## Worked problem: mean group index of a silicon nanobeam below its dielectric band edge

### Statement

An air-clad silicon nanobeam has period $a=$ 370 nm. Its dielectric band rises with Bloch wavenumber $K$ and ends at $K=\pi/a$, at an assumed vacuum wavelength $\lambda_e=$ 1550 nm. With $q=\pi/a-K$, the band near this edge is modelled by

$$
\omega(q)=\omega_e+\Omega-\sqrt{\Omega^2+v^2q^2},\qquad v=\frac{c}{n_b},
$$

with assumed parameters $\Omega/2\pi=$ 10 THz and $n_b=$ 4. A signal occupies the window from $\omega_1=\omega_e-\Delta\omega$ to $\omega_e$, where $\Delta\omega/2\pi=$ 1 THz.

1. Derive an upper bound on the mean group index that holds for any monotone band segment, and evaluate it for this window.
2. Tighten the bound for a mode guided in air.
3. Find the mean group index of the model band.
4. Find the largest bandwidth compatible with a mean group index of 30, from each bound and from the model.

Conventions: $\omega$ is angular frequency, $n_g=c\,dK/d\omega$, and the mean is taken uniformly over frequency,

$$
\bar n_g=\frac{1}{\Delta\omega}\int_{\omega_1}^{\omega_e}n_g\,d\omega .
$$

The guide is taken as lossless, with a real scalar permittivity, and the band as isolated. The photon energy at the edge is 0.800 eV, below the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021).

### Solution

**1. Sum rule and zone bound.** On a rising segment $K(\omega)$ is single-valued, so

$$
\int_{\omega_1}^{\omega_e}n_g\,d\omega
=c\int_{K_1}^{K_2}dK=c\,\Delta K .
$$

If $n_g$ diverges at the edge, the integral is the limit taken from inside the segment. It is finite because $K(\omega)$ is continuous there.

Time reversal gives $\omega(-K)=\omega(K)$, and periodicity of the isolated band gives $\omega(K+2\pi/a)=\omega(K)$. The band is therefore symmetric about every point $K=m\pi/a$ with integer $m$. A strictly monotone segment cannot contain such a point in its interior, since it would then hold two wavenumbers of equal frequency. Hence $\Delta K\le\pi/a$. Division by $\omega_e=2\pi c/\lambda_e$ gives

$$
\boxed{\;\bar n_g\,\frac{\Delta\omega}{\omega_e}\le\frac{\lambda_e}{2a}\;}
$$

The wavelength and the fractional bandwidth refer to the same frequency, here $\omega_e$. The right side is 2.09. With $\omega_e/2\pi=$ 193 THz, the fractional bandwidth is 0.00517, and

$$
\bar n_g\le\frac{\lambda_e}{2a}\,\frac{\omega_e}{\Delta\omega},
$$

which equals 405.

**2. Light-line bound.** In air, a field component with axial wavenumber $K$ decays away from the beam if $K^2>\omega^2/c^2$. A guided segment in $0<K\le\pi/a$ therefore has $K_1\ge\omega_1/c$, and

$$
\Delta K\le\frac{\pi}{a}-\frac{\omega_1}{c}.
$$

Multiplying by $c/\omega_e$ and using $\omega_1=\omega_e-\Delta\omega$,

$$
\bar n_g\,\frac{\Delta\omega}{\omega_e}\le\frac{\lambda_e}{2a}-1+\frac{\Delta\omega}{\omega_e}.
$$

For the given window this lowers the limit to $\bar n_g\le$ 213.

**3. Model band.** Let $\delta=\omega_e-\omega$. The dispersion relation becomes $\Omega+\delta=\sqrt{\Omega^2+v^2q^2}$, so

$$
vq=\sqrt{\delta(2\Omega+\delta)} .
$$

Since $dK=-dq$ and $d\omega=-d\delta$,

$$
n_g=c\frac{dq}{d\delta}
=n_b\,\frac{\Omega+\delta}{\sqrt{\delta(2\Omega+\delta)}} .
$$

This diverges as $\delta^{-1/2}$ at the edge, which is integrable. The window spans $\Delta K=q_1$, the value of $q$ at $\delta=\Delta\omega$:

$$
q_1=\frac{n_b}{c}\sqrt{\Delta\omega(2\Omega+\Delta\omega)},
$$

or 3.84 × 10⁵ m⁻¹. The sum rule then gives

$$
\bar n_g=\frac{c\,q_1}{\Delta\omega}
=n_b\sqrt{1+\frac{2\Omega}{\Delta\omega}} .
$$

With units, this is (3.00 × 10⁸ m s⁻¹)(3.84 × 10⁵ m⁻¹)/(6.28 × 10¹² s⁻¹) = 18.3.

The ratio of this mean to the zone bound is $q_1a/\pi=$ 0.0452: the window uses that fraction of the available half zone. The infinite group index at the edge leaves the mean finite.

**4. Bandwidth for a prescribed mean.** Let $\bar n_g=$ 30. The zone bound gives

$$
\frac{\Delta\omega}{2\pi}\le\frac{c}{2a\bar n_g},
$$

which is 13.5 THz. Solving the light-line bound for the bandwidth, with $\bar n_g>1$, gives

$$
\frac{\Delta\omega}{2\pi}\le\frac{\omega_e}{2\pi}\,
\frac{\lambda_e/(2a)-1}{\bar n_g-1},
$$

which is 7.30 THz. Inverting the model result for a window that ends at the band edge gives

$$
\frac{\Delta\omega}{2\pi}=\frac{2\,\Omega/2\pi}{(\bar n_g/n_b)^2-1},
$$

which is 0.362 THz.

The model bandwidth lies below both limits because its window covers a smaller wavenumber interval than either limit allows. At fixed $\bar n_g$, the sum rule makes bandwidth proportional to $\Delta K$, so a larger bandwidth requires a band that spreads more of its wavenumber range over the signal window.

Part 4, the bandwidth for a prescribed mean, can be read from a plot of $\bar n_g$ against $\Delta\omega/2\pi$ for the two bounds and the model band, with $a=$ 370 nm, $\lambda_e=$ 1550 nm, $\Omega/2\pi=$ 10 THz and $n_b=$ 4 held fixed. The horizontal line at $\bar n_g=$ 30 meets the model curve first, at 0.362 THz, and then the light-line and zone bounds, at 7.30 THz and 13.5 THz.

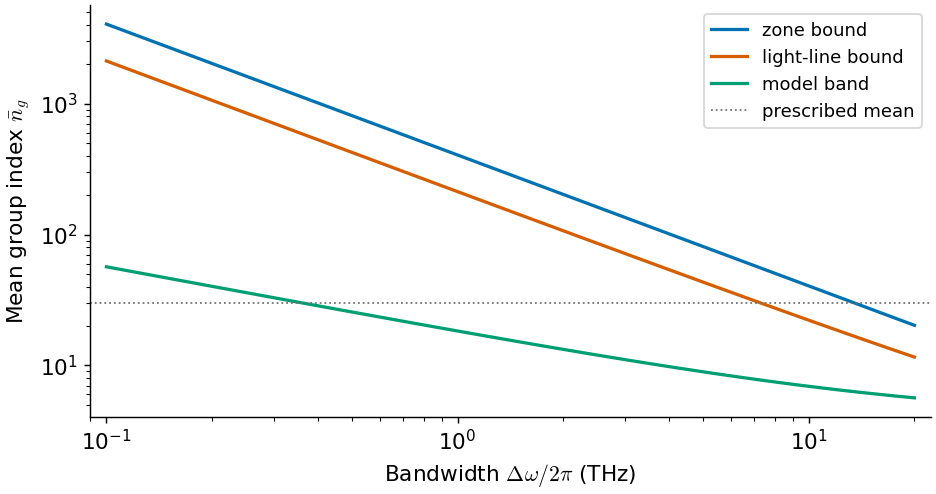

